# Which drift spoils the match of an absorptive image-reject filter, and which spoils the rejection?

My mixer receives a signal at 6 GHz, with the image at $f_0$ = 4 GHz. I model the filter at its port as a symmetric lattice of ideal lumped elements between terminations $Z_0$ = 50 Ω. The two cross arms are series RLC circuits and the two through arms are parallel RLC circuits. All have $R=Z_0$, resonate at $f_0$ and share an assumed quality factor $Q$ = 5 (series: $2\pi f_0L/R$; parallel: $2\pi f_0CR$).

What happens if I raise, by a fraction $\epsilon$ = 0.02, **(a)** every resistance, **(b)** every inductance and capacitance, or **(c)** the capacitances alone?

## Answer

Take time dependence $e^{j\omega t}$. Let $z_e$ and $z_o$ be the input impedances, divided by $Z_0$, when the ports are driven in phase and in antiphase. Each mode reflects with $\Gamma=(z-1)/(z+1)$. Driving one port is half the sum of these two drives, so a linear, symmetric, reciprocal two-port has

$$S_{11}=\frac{\Gamma_e+\Gamma_o}{2}=\frac{z_ez_o-1}{(z_e+1)(z_o+1)},$$

$$S_{21}=\frac{\Gamma_e-\Gamma_o}{2}=\frac{z_e-z_o}{(z_e+1)(z_o+1)}.$$

It is matched at every frequency if and only if $z_ez_o=1$ throughout. Then $\Gamma_o=-\Gamma_e$ and $S_{21}=(z_e-1)/(z_e+1)$.

Since $d\Gamma=\tfrac12(1-\Gamma^2)\,d\ln z$, first-order departures from a matched design obey

$$\delta S_{11}=\frac{1-S_{21}^2}{4}\,\delta\ln(z_ez_o),\qquad \delta S_{21}=\frac{1-S_{21}^2}{4}\,\delta\ln\frac{z_e}{z_o}.$$

**The product controls the match; the ratio controls the transmission.**

In your lattice, even drive puts no voltage across the through arms, and odd drive none across the cross arms. With $\nu=f/f_0$,

$$z_e=\frac1{z_o}=1+ju,\qquad u=Q\left(\nu-\frac1\nu\right),\qquad S_{21}=\frac{ju}{2+ju}.$$

The image ($u=0$) is fully absorbed, and the insertion loss $-20\log_{10}|S_{21}|$ falls as $|u|$ grows.

### Reasoning first

Write $k=1+\epsilon$.

**(a)** At $f_0$ both impedances are resistive and rise equally. Their ratio stays fixed, so the null survives. Their product rises, giving a positive reflection $S_{11}\approx\epsilon/2$ = 0.0100.

**(b)** This is equivalent to multiplying the frequency by $k$, so the match survives everywhere. The notch drops to $f_0/k$ = 3.92 GHz, away from the signal, whose loss falls. At $f_0$, $\delta\ln z_e=-\delta\ln z_o\approx2jQ\epsilon$, so the image leaks through with $S_{21}\approx jQ\epsilon$, of magnitude 0.100.

**(c)** Both resonances drop about half as far, to $f_0/\sqrt{k}$ = 3.96 GHz. Expect half the leakage, $|S_{21}|\approx Q\epsilon/2$ = 0.0500, no first-order reflection at $f_0$, and about half the reduction in signal loss.

### Then calculation

The changed impedances are

- **(a)** $z_e=k+ju$ and $1/z_o=1/k+ju$;
- **(b)** $z_e=1/z_o=1+jQ[k\nu-1/(k\nu)]$;
- **(c)** $z_e=1+jw$ and $1/z_o=1+jkw$, with $w=Q[\nu-1/(k\nu)]$.

Inserting them into the full expressions gives, for this model:

| Change | Image $\lvert S_{11}\rvert$ | Image $\lvert S_{21}\rvert$ | Signal $\lvert S_{11}\rvert$ | Signal loss (dB) |
|---|---|---|---|---|
| none | 0 | 0 | 0 | 0.90 |
| (a) | 0.00990 | 0 | 0.00185 | 0.90 |
| (b) | 0 | 0.0985 | 0 | 0.82 |
| (c) | 4.89 × 10⁻⁴ | 0.0494 | 0.00380 | 0.86 |

In (a), $S_{21}$ is unchanged by $k\to1/k$, so the signal loss has no first-order shift. In (c),

$$S_{11}=\frac{-j\epsilon w}{(2+jw)(2+jkw)}.$$

At the image $w=Q\epsilon/k$, making this reflection second order in $\epsilon$; at the signal frequency it is first order.

Resistance drift thus keeps the null but leaves an image return loss, $-20\log_{10}|S_{11}|$, of 40.1 dB. Joint inductance and capacitance drift keeps the match but cuts the image rejection to 20.1 dB. Capacitance drift alone cuts the rejection to 26.1 dB and also reflects part of the signal.

How fast do the leakage and reflection of the image grow with the drift? The plot shows the full expressions against $\epsilon$ on logarithmic axes, at $f_0$ = 4 GHz with $Q$ = 5; the leakage in (a) and the reflection in (b) are exactly zero and do not appear. For small drift, the leakage in (b) and (c) and the reflection in (a) grow in proportion to $\epsilon$, while the reflection in (c) grows as $\epsilon^2$ and stays the smallest of the four over the range shown.

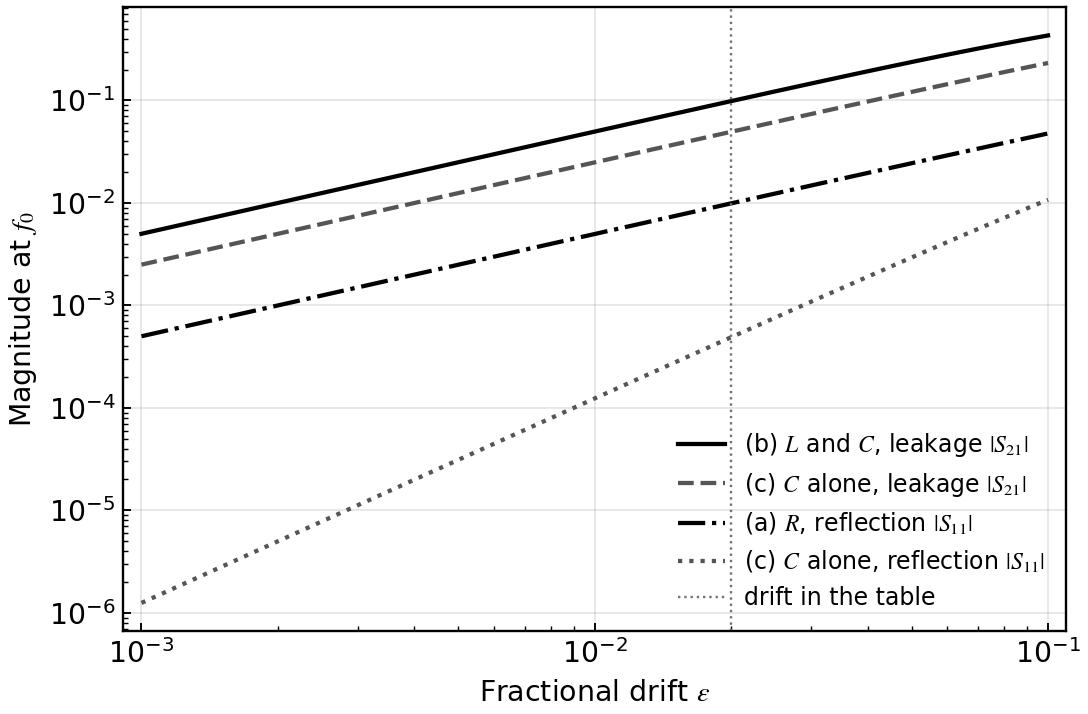

